TWO UNKNOWNS FROM PHOTON ABSORPTION IN A LASER FIELD

Student: I have four optical depths from a tracking calculation, but neither the laser field nor the length of the tracking step is written beside them. Photons of energy E = 10 GeV cross a linearly polarised laser beam and are lost by turning into electron-positron pairs. Can the losses give back both unknowns?

Lecturer: Put the conventions down first. The angle θ lies between the two directions of travel, so 180° is head-on. The laser's electric field is normal to the plane of the two beams. Mode P has the photon's electric vector parallel to the laser's electric field. Mode N has it normal to that field, in the plane of the beams. The optical depth τ is defined by the surviving fraction exp(−τ) after one step.

Student: Here are the values, made for this exercise and rounded as data are.

θ = 30°:   τ_N = 5.49 × 10⁻⁵,   τ_P = 2.84 × 10⁻⁵
θ = 45°:   τ_N = 0.00158,   τ_P = 8.60 × 10⁻⁴

Each has an independent standard error of 1%. The energy and the angles are taken as free of error.

Lecturer: And the model behind them?

Student: All four steps have the same length d and sit at the crest of the laser wave. Within a step the field is constant and crossed: the electric amplitude F and the magnetic amplitude F/c are perpendicular. The unknowns are F and d.

THE FIELD THAT THE PHOTON MEETS

Student: Why should the angle matter, if F is the same?

Lecturer: Let k be the unit vector along the photon and n the one along the laser. The relevant transverse field is f = F + c k×B, with cB = n×F. Since F is normal to both k and n, k×(n×F) = −F cos θ, and therefore f = F(1−cos θ). Write C = 1−cos θ and define

F_cr = m²c³/(eħ),   x = (E/mc²)(F/F_cr),   χ = C x.

Here m is the electron mass and e the elementary charge. One unknown x thus gives a different χ at each angle.

Student: My notes treat a magnetic field alone, and label the modes by the plane of k and B.

Lecturer: Then f = c k×B is normal to that plane. Mode N, normal to f, is the one with its electric vector in the k-B plane. Mode P has it normal to the k-B plane.

THE ABSORPTION COEFFICIENTS

Lecturer: We start from the absorption coefficient at leading order in α for a constant crossed field, summed over the spins of the pair:

κ_i = (α m²c⁴/(ħc E)) G_i(χ),   i = N or P,

G_i(χ) = (4/(√3 π)) ∫₀^∞ dt w_i(t) K_{2/3}(8 cosh²t/(3χ)),

w_N = 1 − (tanh²t)/3,   w_P = 1/2 + (tanh²t)/6.

K_{2/3} is a modified Bessel function. The coefficient κ refers to intensity, so τ = κd.

Student: You could have swapped the two weights and I would not notice.

Lecturer: A dispersion relation will notice. Hold the field and the angle fixed and let the photon energy vary. The imaginary part of the refractive index is ħcκ/(2E). For a causal response with n−1 vanishing at high energy, the Kramers-Kronig relation at zero energy reads

n_i − 1 = (ħc/π) ∫₀^∞ dE κ_i/E².

With b = C F/F_cr we have χ = bE/(mc²), and the integral becomes

n_i − 1 = (α/4π) b² M_i,   M_i = 4 ∫₀^∞ dχ G_i(χ)/χ³.

Student: That is an integral over χ of an integral over t.

Lecturer: Do χ first. Put y = 1/χ and a = 8 cosh²t/3. Then

∫₀^∞ dy y K_{2/3}(ay) = 2π/(3√3 a²).

What remains has the factor dt/cosh⁴t. With v = tanh t this is (1−v²)dv, and the constants combine to 1/2:

M_N = (1/2) ∫₀¹ dv (1−v²)(1−v²/3) = 14/45,
M_P = (1/2) ∫₀¹ dv (1−v²)(1/2+v²/6) = 8/45.

The Heisenberg-Euler Lagrangian gives these same two coefficients for low-energy photons in a weak field, with 14/45 for mode N. Swapped weights would have swapped them.

Student: Two moments do not fix two functions.

Lecturer: Correct. The functions are a premise. The moments test their normalisation and the assignment of the modes.

THE SMALL-χ FORM

Student: My notes have a plain exponential instead of this integral.

Lecturer: It follows when χ is small. The argument of K_{2/3} is then large, so we use K_{2/3}(z) ≈ √(π/(2z)) exp(−z). Small t dominates, so cosh²t ≈ 1+t² in the exponent, while w_N ≈ 1 and w_P ≈ 1/2. With z₀ = 8/(3χ),

G_N ≈ (4/(√3 π)) √(π/(2z₀)) exp(−z₀) · (1/2)√(π/z₀)
    = √(2/3) exp(−z₀)/z₀
    = (1/4)√(3/2) χ exp(−8/(3χ)).

For mode P the 1/4 becomes 1/8. In this limit mode N is absorbed twice as strongly as mode P.

Student: Then I can put the exponentials into the moments and skip the Bessel function.

Lecturer: Try it. With y = 1/χ you need ∫₀^∞ dy exp(−8y/3) = 3/8.

Student: For mode N that gives (3/8)√(3/2) = 0.459, but 14/45 is 0.311. For mode P I get half my first number, 0.230, against 0.178.

Lecturer: The moment runs over every χ, whereas the exponential was derived for small χ. It takes the full G_i to return 14/45 and 8/45.

A FIRST ESTIMATE

Student: Let me still use the exponential for the data. The photon energy is fixed, so in mode N

τ_N ∝ d C x exp(−8/(3Cx)).

Dividing the depth at the second angle by that at the first removes d:

τ_N2/τ_N1 = (C₂/C₁) exp[(8/(3x))(1/C₁ − 1/C₂)].

Taking the logarithm gives

x_s = (8/3)(1/C₁ − 1/C₂) / ln[τ_N2 C₁/(τ_N1 C₂)] = 4.19.

Why would I need anything more?

Lecturer: Evaluate χ with your own answer. It is 0.561 at the first angle and 1.23 at the second. The second exceeds 1, outside the premise you used. Keep x_s as a starting value and solve with the full function:

G_N(C₂x)/G_N(C₁x) = τ_N2/τ_N1.

The root between x = 2 and x = 8 is

x = 4.073.

Student: The two answers differ by 2.9%. Does that matter with data of this quality?

Lecturer: We can say after propagating the errors. First turn x into a field and an intensity:

F = x (mc²/E) F_cr = 2.75 × 10¹⁴ V/m.

For a linearly polarised wave with crest amplitude F, the cycle-averaged intensity is

I = ε₀cF²/2 = 1.01 × 10²² W/cm².

Student: And the step?

Lecturer: At the first angle χ₁ = 0.546 and G_N(χ₁) = 0.00115. That gives κ_N = 1110 per metre, so

d = τ_N1/κ_N = 49.4 nm.

Which pair of x and d reproduces both mode-N readings? At the fixed photon energy of 10 GeV, each curve gives the step length that one reading requires for a given x, at the first angle, 30°, or the second, 45°. The two curves from the full integral cross at x = 4.073 and d = 49.4 nm, while those from the exponential cross at a larger x and a shorter d.

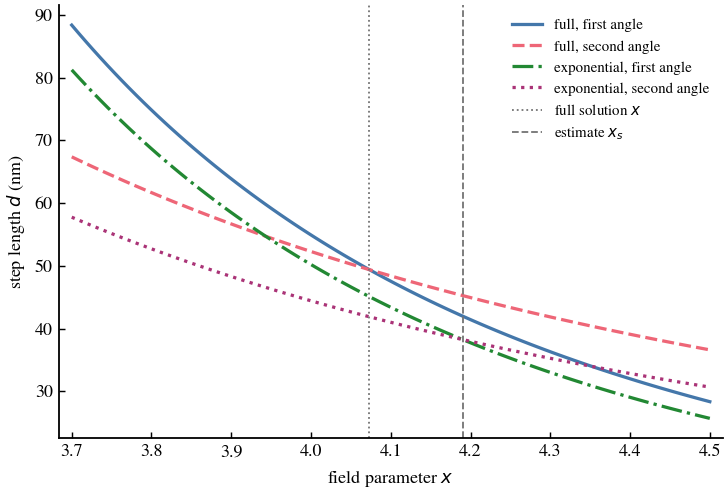

HOW THE ERRORS CARRY THROUGH

Student: An exponential sits in the formula. Surely it magnifies the errors.

Lecturer: For the step length it does, but not for the field: the depth responds more steeply to the field at the first angle than at the second, and that difference fixes x. Define the logarithmic slope

S(χ) = d ln G_N/d ln χ.

The Bessel argument z = 8 cosh²t/(3χ) varies as 1/χ, and −K′_{2/3} = (K_{1/3}+K_{5/3})/2. Hence

S = ∫₀^∞ dt w_N z[K_{1/3}(z)+K_{5/3}(z)]/2 ÷ ∫₀^∞ dt w_N K_{2/3}(z).

At the two angles S₁ = 5.81 and S₂ = 3.12.

Student: Now I change the data a little. Let ε₁ and ε₂ be the relative errors of τ_N1 and τ_N2, u that of x, and δ that of d. From ln τ = constant + ln d + ln G_N(Cx),

ε₁ = δ + S₁u,
ε₂ = δ + S₂u.

Subtracting gives u, and back-substitution gives δ:

u = (ε₁−ε₂)/(S₁−S₂),
δ = (S₁ε₂−S₂ε₁)/(S₁−S₂).

Lecturer: With independent errors of equal size σ, their variances add:

σ_u = √2 σ/|S₁−S₂| = 0.52%,
σ_d/d = σ√(S₁²+S₂²)/|S₁−S₂| = 2.4%.

The field has the relative error σ_u. The intensity, quadratic in the field, has 2σ_u = 1.0%.

Student: So my exponential estimate was more than three standard deviations too high.

Lecturer: Yes. Its bias comes from the formula, and repeating the tracking with more photons would leave that bias in place.

Student: Can I quote the errors of F and d separately?

Lecturer: You can, but add their correlation. Multiplying u by δ and averaging gives

⟨uδ⟩ = −σ²(S₁+S₂)/(S₁−S₂)²,

so the correlation coefficient is

ρ = −(S₁+S₂)/√(2(S₁²+S₂²)) = −0.957.

A stronger field with a shorter step imitates a weaker field with a longer step.

Student: That sounds bad for predictions. Suppose I want τ_N at θ = 36°.

Lecturer: Let S₃ be the slope there, 4.34. The relative error of the prediction is

δ + S₃u = pε₁ + (1−p)ε₂,   p = (S₃−S₂)/(S₁−S₂) = 0.452.

Both weights are positive and sum to 1. The standard error is therefore σ√(p²+(1−p)²) = 0.71%, less than that of one reading.

Student: And if I drop the correlation?

Lecturer: Then you would combine σ_d/d and S₃σ_u as independent errors and get 3.3%. The correlation carries the information that the model has been pinned on both sides of the new angle.

THE OTHER POLARISATION AS A TEST

Student: We fitted two unknowns to two numbers. Naturally it fits.

Lecturer: So bring in the two numbers we did not use. The ratio τ_N/τ_P is free of d, and the model predicts G_N/G_P:

θ = 30°:   predicted 1.91,   from data 1.93
θ = 45°:   predicted 1.85,   from data 1.84

Two independent readings give their ratio a standard error √2 σ = 1.41%.

Student: The deviations are 1.3% and −0.60%. Both are smaller than two standard errors. But your prediction used the fitted x, which is uncertain too.

Lecturer: Let S_P be the slope of G_P at the first angle. An error σ_u in x moves the predicted ratio there by |S₁−S_P|σ_u = 0.018%, below a tenth of the standard error of the measured ratio.

Student: Then why use two angles at all? The ratio at one angle depends on χ, so it should give x directly.

Lecturer: It does, with the same small slope now in the denominator. To first order the error of x would be

√2 σ/|S₁−S_P| = 41%.

That is more than twenty times σ_u. The weak dependence that makes the ratio a clean test makes it a poor field meter.

Student: One more objection. If the losses grow with C, I would send the photons head-on and use my exponential there.

Lecturer: Head-on, C = 2 and the fitted field gives χ = 8.15. Your exponential gives G_N = 1.80, while the full integral gives 1.09. The small-χ formula exceeds the full one by a factor of 1.65.

Student: The laser's specification has turned up, so I can compare. It gives a cycle-averaged intensity of 10²² W/cm².

Lecturer: The inferred intensity, 1.01 × 10²² W/cm² with a standard error of 1.0%, agrees with it within two standard errors. The step length is 49.4 nm with a standard error of 1.2 nm.